## Cross-gain modulation with two slices

Take a model semiconductor optical amplifier. It is lossless, its unsaturated gain $g_0$ is constant in time, and spontaneous emission does not load it. A pump and a probe co-propagate with equal group velocity, gain $g$ and saturation power $P_{sat}$. With $P$ their total power and $t$ the retarded time,

$$\partial_z P=gP,\qquad \tau\,\partial_t g=g_0-g-gP/P_{sat}.$$

Cut the amplifier into two slices. Let $h_j=\int g\,dz$ over slice $j$, $h_{0j}$ its unsaturated value, $G_j=e^{h_j}$ and $p=P_{in}/P_{sat}$. Since $\int gP\,dz$ is the power gained in a slice,

$$\tau\dot h_1=h_{01}-h_1-(G_1-1)p,$$
$$\tau\dot h_2=h_{02}-h_2-(G_2-1)G_1p.$$

**Predict:** if the pump input rises, which terms change in slice 2?

Both its input $G_1p$ and its own gain change. For small changes $\propto e^{i\Omega t}$, with $\delta p=\delta P_{in}/P_{sat}$ from the pump alone and $G=G_1G_2$,

$$\delta h_1=-\frac{(G_1-1)\,\delta p}{1+G_1p+i\Omega\tau},$$
$$\delta h_2=-\frac{(G_2-1)G_1(\delta p+p\,\delta h_1)}{1+Gp+i\Omega\tau}.$$

**Predict:** does the intermediate power $G_1p$ survive in $\delta h=\delta h_1+\delta h_2$?

Add the two linearised equations. The terms in $\delta h_1$ combine as $G_1p+(G_2-1)G_1p=Gp$, so

$$(1+i\Omega\tau)\,\delta h=-(G-1)\,\delta p-Gp\,\delta h.$$

The probe input is constant and $Gp=P_{out}/P_{sat}$, where $P_{out}$ is the total output power. Hence

$$\boxed{\frac{\delta P_{probe}}{P_{probe}}=\delta h=-\frac{(G-1)\,\delta P_{in}/P_{sat}}{1+P_{out}/P_{sat}+i\Omega\tau}}$$

at the output. The intermediate power has cancelled.

### Numbers

Assume $G_1=$ 4, $G_2=$ 5, $\tau=$ 0.2 ns, pump and probe inputs of 0.08 and 0.02 $P_{sat}$, and $\delta p=$ 0.001. Then $P_{out}/P_{sat}=$ 2.00. At $\Omega\to0$:

| Quantity | Value |
|---|---|
| $\delta h_1$ | −0.00214 |
| $\delta h_2$ | −0.00419 |
| Sum | −0.00633 |
| Boxed formula | −0.00633 |

**Predict:** where has $|\delta h|^2$ fallen to half its low-frequency value?

Where $\Omega\tau$ equals the real part of the denominator:

$$f_{3dB}=\frac{1+P_{out}/P_{sat}}{2\pi\tau},$$

here 2.39 GHz.

Does either slice alone have this corner frequency? The plot shows $|\delta h_1|^2$, $|\delta h_2|^2$ and $|\delta h|^2$, each divided by its own low-frequency value, for $G_1=$ 4, $G_2=$ 5, $p=$ 0.1 and $\tau=$ 0.2 ns. Slice 1 falls to half below $f_{3dB}$ and slice 2, after a slight rise, above it; only the sum crosses half at $f_{3dB}$.

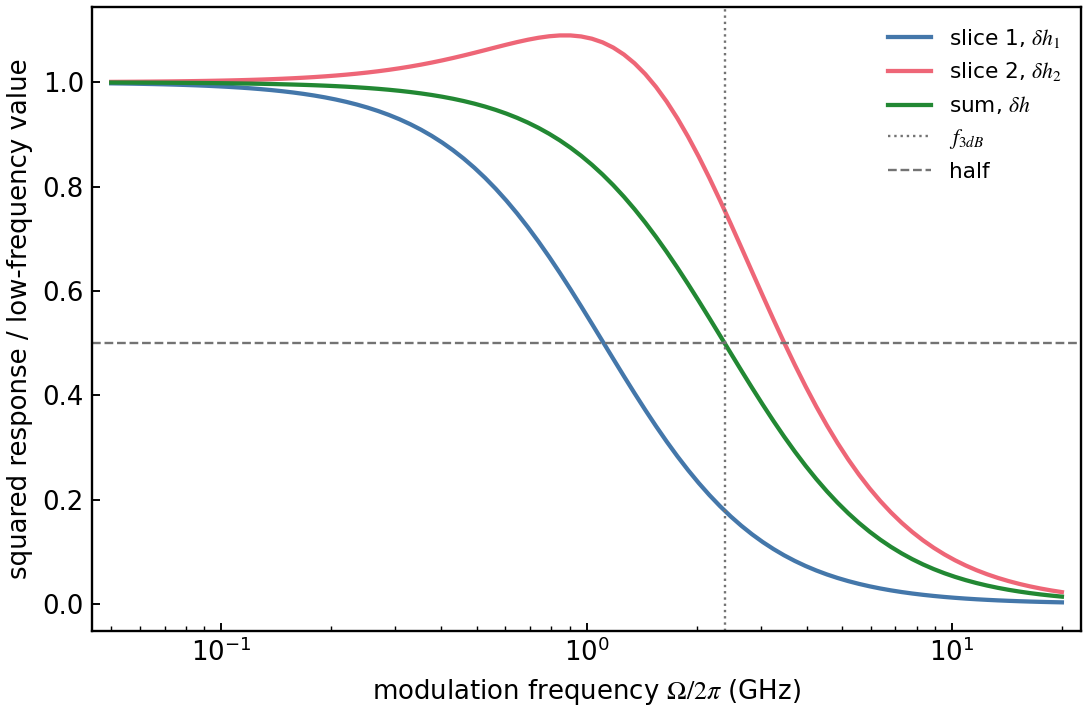

### Compare with the general statement

For any number of slices, the powers gained add up to $P_{out}-P_{in}=(G-1)P_{in}$. The total $h=\sum_j h_j$ therefore obeys

$$\tau\dot h=h_0-h-(e^h-1)p,\qquad h_0=\sum_j h_{0j}.$$

Linearising this gives the boxed formula again, so two slices reproduce the general response.

### Phase

Let the probe phase be $\phi=\phi_0-\alpha h/2$, with constant $\alpha>0$. Then $\delta\phi=-\alpha\,\delta h/2$ has the same corner frequency.

**Predict:** what gain change shifts the phase by $\pi$?

It is $|\Delta h|=2\pi/\alpha$, or $20\pi/(\alpha\ln10)=$ 27.3$/\alpha$ dB. For an assumed $\alpha=$ 5 this is 5.46 dB. This step uses the linear relation between $\phi$ and $h$, not the small-signal response.

### A slow reservoir

Keep the premises and operating point, but let the model be an erbium-doped fibre amplifier with $\tau=$ 10 ms. The corner moves to 47.7 Hz. If a weak channel is dropped, $\delta p<0$, and the surviving channels' gain rises exponentially to its new value with time constant $\tau/(1+P_{out}/P_{sat})=$ 3.33 ms.